Rapid purification of a qubit by feedback: a wrong extension to inefficient detection

With a perfect detector, feedback doubles the long-time rate at which a continuous measurement removes the mean impurity of a qubit. The claim that this speed-up survives at long times for a detector of efficiency η < 1 is wrong. Section 3 argues for that wrong claim, and the later sections find the fault and mend it. At each "Predict", stop and answer before reading on.

1. The model

The qubit is a model of one electron in a semiconductor double quantum dot. The eigenvalues ±1 of the Pauli matrix σz label the two dots, and a charge sensor probes σz weakly. The measurement is Markovian, with operator c = √k σz and constant strength k. A fraction η of the output is recorded, with 0 < η ≤ 1. There is no other decoherence, and no Hamiltonian apart from the control.

Write the state conditioned on the record as ρ = (1 + xσx + yσy + zσz)/2, with Bloch vector r = (x, y, z). It obeys the Itô stochastic master equation

dρ = k(σz ρ σz − ρ) dt + √(ηk) (σz ρ + ρ σz − 2zρ) dW,   (1)

where the Wiener increment dW has zero mean and dW² = dt. In components,

dx = −2kx dt − 2√(ηk) xz dW,
dy = −2ky dt − 2√(ηk) yz dW,
dz = 2√(ηk) (1 − z²) dW.   (2)

Define the impurity L = 1 − r², so that the purity is Tr ρ² = 1 − L/2. The squared distance from the z axis is q² = x² + y² = 1 − z² − L. The qubit starts fully mixed, with r = 0 and L = 1, and the target is L = ε, with 0 < ε < 1.

We compare two protocols. Without control, (2) runs by itself. With feedback, a rotation after each step dt returns the Bloch vector to the plane z = 0, perpendicular to the measured axis. The rotations are taken as instantaneous and free of delay. They preserve the length of r and so leave L unchanged.

2. Two sound results

Predict: without control, do k and η enter separately?

They do not. Since x and y start at zero, (2) keeps them at zero, and the equation for z contains the product ηk alone. Put s = ηkt and u = artanh z. Itô's rule gives

du = 4ηk tanh u dt + 2√(ηk) dW.   (3)

The density of u obeys the Fokker–Planck equation ∂p/∂s = −4 ∂(p tanh u)/∂u + 2 ∂²p/∂u². Substitution confirms that the solution starting at u = 0 is

p(u, s) = cosh u · exp(−2s − u²/(8s))/√(8πs).

This is the average of two normalised Gaussians with means ±4s and variance 4s. On the z axis L = sech² u, so the mean impurity without control is

L₀ = [exp(−2s)/√(8πs)] ∫ sech u · exp(−u²/(8s)) du,   (4)

with the integral over the real line. The Gaussian factor is at most 1 and tends to 1 as s grows, and ∫ sech u du = π. Hence

L₀ ≈ exp(−2ηkt) √(π/(8ηkt)) for ηkt ≫ 1,   (5)

and the right side is an upper bound at every t > 0. To leading order as ε → 0, the mean L₀ reaches ε at the time ln(1/ε)/(2ηk).

A different quantity is the mean time T at which a single run first reaches the target, that is, |z| = √(1 − ε). For f(u) = u tanh u, equation (3) gives the constant drift 4ηk f′ tanh u + 2ηk f″ = 4ηk. Dynkin's formula for the exit from a bounded interval, with f(0) = 0, then yields

T = √(1 − ε) artanh(√(1 − ε))/(4ηk),   (6)

which approaches ln(4/ε)/(8ηk) as ε → 0.

Predict: for η = 1 and a given length of r, which direction makes L fall fastest on average?

Use d(r²) = 2r·dr + dr·dr and the identity (1 − z²)² + z²q² = q² + (1 − z²)L. At η = 1, equations (2) give

2r·dr = −4kq² dt + 4√k zL dW,
dr·dr = 4k[q² + (1 − z²)L] dt.

The terms in q² cancel in the sum, leaving

dL = −4k(1 − z²)L dt − 4√k zL dW   (η = 1).   (7)

The drift is most negative at z = 0, where the noise term also vanishes. Feedback therefore gives L = exp(−4kt) in every run, and the target is reached at the time ln(1/ε)/(4k).

Predict: is that sooner or later than without control?

It depends on the question asked. As ε → 0 at η = 1, it is half the time that L₀ needs to fall to ε, but twice the mean first-passage time (6). The speed-up examined below is the one in the mean impurity.

3. The wrong attempt

The following argument is wrong. Predict which line fails as you read it.

(W1) For η = 1, equation (7) holds, and feedback gives L = exp(−4kt).

(W2) Without control, the result for η < 1 follows from that for η = 1 on replacing k by ηk.

(W3) An inefficient detector is thus a perfect detector of strength ηk, and the speed-up must carry over. For every state,

dL = −4ηk(1 − z²)L dt − 4√(ηk) zL dW.   (wrong)

(W4) Setting z = 0 gives the impurity under feedback,

L_wrong = exp(−4ηkt).   (wrong)

(W5) This exponent is twice that of (5). At any efficiency, feedback reaches any target at the time ln(1/ε)/(4ηk), which for small ε is half the time needed by L₀.   (wrong)

Take the assumed model parameters k = 0.01 ns⁻¹ and η = 0.9, and the target ε = 0.001. All numbers below belong to this model. The wrong attempt promises the target at 192 ns. Solving (4) for L₀ = ε gives 323 ns, so the attempt claims a speed-up by a factor of 1.68.

4. The symptom

L_wrong is correct at η = 1, starts at 1 and decreases, so those checks reveal nothing. Look at its end point instead. It says that the qubit approaches a pure state on the equator, and (W3) says that such a state stays pure.

Predict: start at r = (1, 0, 0) and take one step of (2). Is the length still 1?

The step gives dx = −2k dt, dy = 0 and dz = 2√(ηk) dW. To first order in dt,

r² = (1 − 2k dt)² + 4ηk dW² = 1 − 4(1 − η)k dt.

For η < 1 the vector shortens. At L = 0 the impurity grows at the rate 4(1 − η)k, whereas (W3) gives zero. No rotation can restore the lost length. The wrong solution is heading for a state in which the qubit cannot stay.

The limit η → 0 makes the contradiction plain. Nothing is recorded, and (2) gives x = exp(−2kt) from the same start, so that L = 1 − exp(−4kt). Yet (W3) says that the probe leaves the state pure.

5. The faulty line

Predict: which term of (1) changes when k is replaced by ηk in the equation for a perfect detector?

The replacement reproduces the noise term of (1) but gives the dephasing term the coefficient ηk in place of k. It drops

(1 − η)k(σz ρ σz − ρ) dt = −(1 − η)k(xσx + yσy) dt.

This is the dephasing caused by the unrecorded part of the output. An inefficient detector is a perfect detector of strength ηk together with this extra dephasing.

The faulty line is (W3). Lines (W1) and (W2) are true, and (W4) and (W5) inherit the fault. Line (W2) holds because the uncontrolled state stays on the z axis, where the dropped term is zero. Feedback holds the state on the equator, where that term is largest for a given length of r.

6. The mended derivation

Predict: if η is kept in (2), do the terms in q² still cancel?

The same two pieces now read

2r·dr = −4kq² dt + 4√(ηk) zL dW,
dr·dr = 4ηk[q² + (1 − z²)L] dt.

The loss of length carries k, but the gain carries ηk, so the cancellation is incomplete. With dL = −d(r²),

dL = [−4ηk(1 − z²)L + 4(1 − η)kq²] dt − 4√(ηk) zL dW.   (8)

This reduces to (7) at η = 1 and agrees with (W3) on the z axis. At r = (1, 0, 0) it gives the growth rate found in Section 4.

Under feedback z = 0 and q² = 1 − L. The noise term again vanishes, and

dL/dt = −4ηkL + 4(1 − η)k(1 − L) = −4k[L − (1 − η)].   (9)

Predict: where does L settle, and at what rate?

Equation (9) is linear. Its solution with L = 1 at t = 0 is

L_fb = (1 − η) + η exp(−4kt).   (10)

The evolution is still deterministic. It relaxes at the rate 4k toward the floor 1 − η, so r² tends to η and the purity to (1 + η)/2. A target above the floor is reached at the time

t = ln[η/(ε − 1 + η)]/(4k),   for ε > 1 − η.   (11)

A target at or below the floor is never reached.

Since L_fb exceeds 1 − η and (5) bounds L₀ from above,

L_fb/L₀ > (1 − η) exp(2ηkt) √(8ηkt/π).

For every η < 1 the right side grows without bound. At long times this feedback leaves the qubit less pure than no control does on average.

Predict: does any advantage remain at short times?

In (4) put u = 2v√s, so that v has a standard normal weight, with ⟨v²⟩ = 1 and ⟨v⁴⟩ = 3. Expanding sech u = 1 − u²/2 + 5u⁴/24 − … gives L₀ = exp(−2s)(1 − 2s + 10s² − …). To second order in time, the three curves are

L₀ ≈ 1 − 4ηkt + 16η²(kt)²,
L_fb ≈ 1 − 4ηkt + 8η(kt)²,
L_wrong ≈ 1 − 4ηkt + 8η²(kt)².

The leading difference L₀ − L_fb is 8η(2η − 1)(kt)². Feedback therefore takes an early lead for η > 1/2 and falls behind from the start for η < 1/2. The error L_fb − L_wrong begins with 8η(1 − η)(kt)², so a check of the initial slope would also have missed the slip.

7. The size of the error

For the model double dot, the floor is 1 − η = 0.10. The table gives L_wrong from (W4), L_fb from (10) and L₀ from the integral (4).

Predict: which of the last two columns ends lower?

t (ns) | L_wrong | L_fb | L₀
25 | 0.407 | 0.431 | 0.483
50 | 0.165 | 0.222 | 0.263
100 | 0.0273 | 0.116 | 0.0868
200 | 7.47 × 10⁻⁴ | 0.100 | 0.0112
400 | 5.57 × 10⁻⁷ | 0.100 | 2.29 × 10⁻⁴

Feedback is ahead of no control in the first two rows and behind in the last three. Equating (4) and (10) gives a crossing at 78.0 ns, where the impurity is 0.140.

At the promised time of 192 ns, the true impurity under feedback is 0.1004, which is 100 times the promised value. The purity is 0.9498 instead of 0.9995. At that same time the mean impurity without control is 0.0131, so feedback has made the impurity larger by a factor of 7.65.

The error in the time to the target is unbounded, because ε lies below the floor and feedback never gets there. Without control, single runs first reach the target after a mean time of 115 ns, by (6).

The impurity L is plotted on a logarithmic scale against time for k = 0.01 ns⁻¹ and η = 0.9, as given by the wrong result (W4), the mended result (10) and the uncontrolled mean (4). L_wrong falls along a straight line through the target ε = 0.001, whereas the true L_fb levels off at the floor 1 − η = 0.10. The mean L₀ drops below L_fb at 78.0 ns and goes on to reach the target at 323 ns.

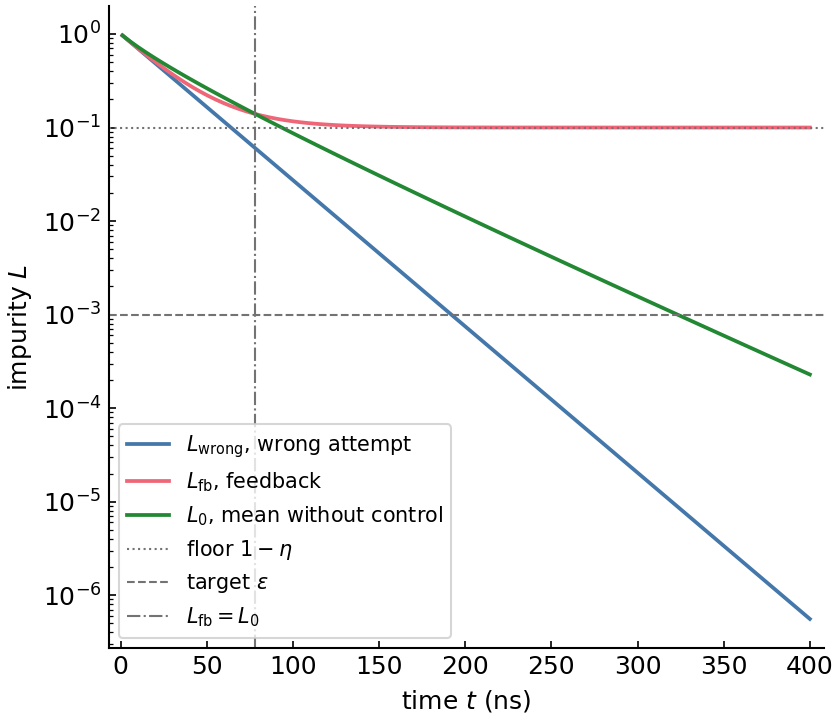

Predict: what efficiency would this feedback need to reach the target at all?

By (11) it needs η > 1 − ε = 0.999. At η = 1, with the same k, it arrives at 173 ns. That is sooner than the 291 ns needed by the uncontrolled mean impurity, and later than the uncontrolled mean first-passage time of 104 ns.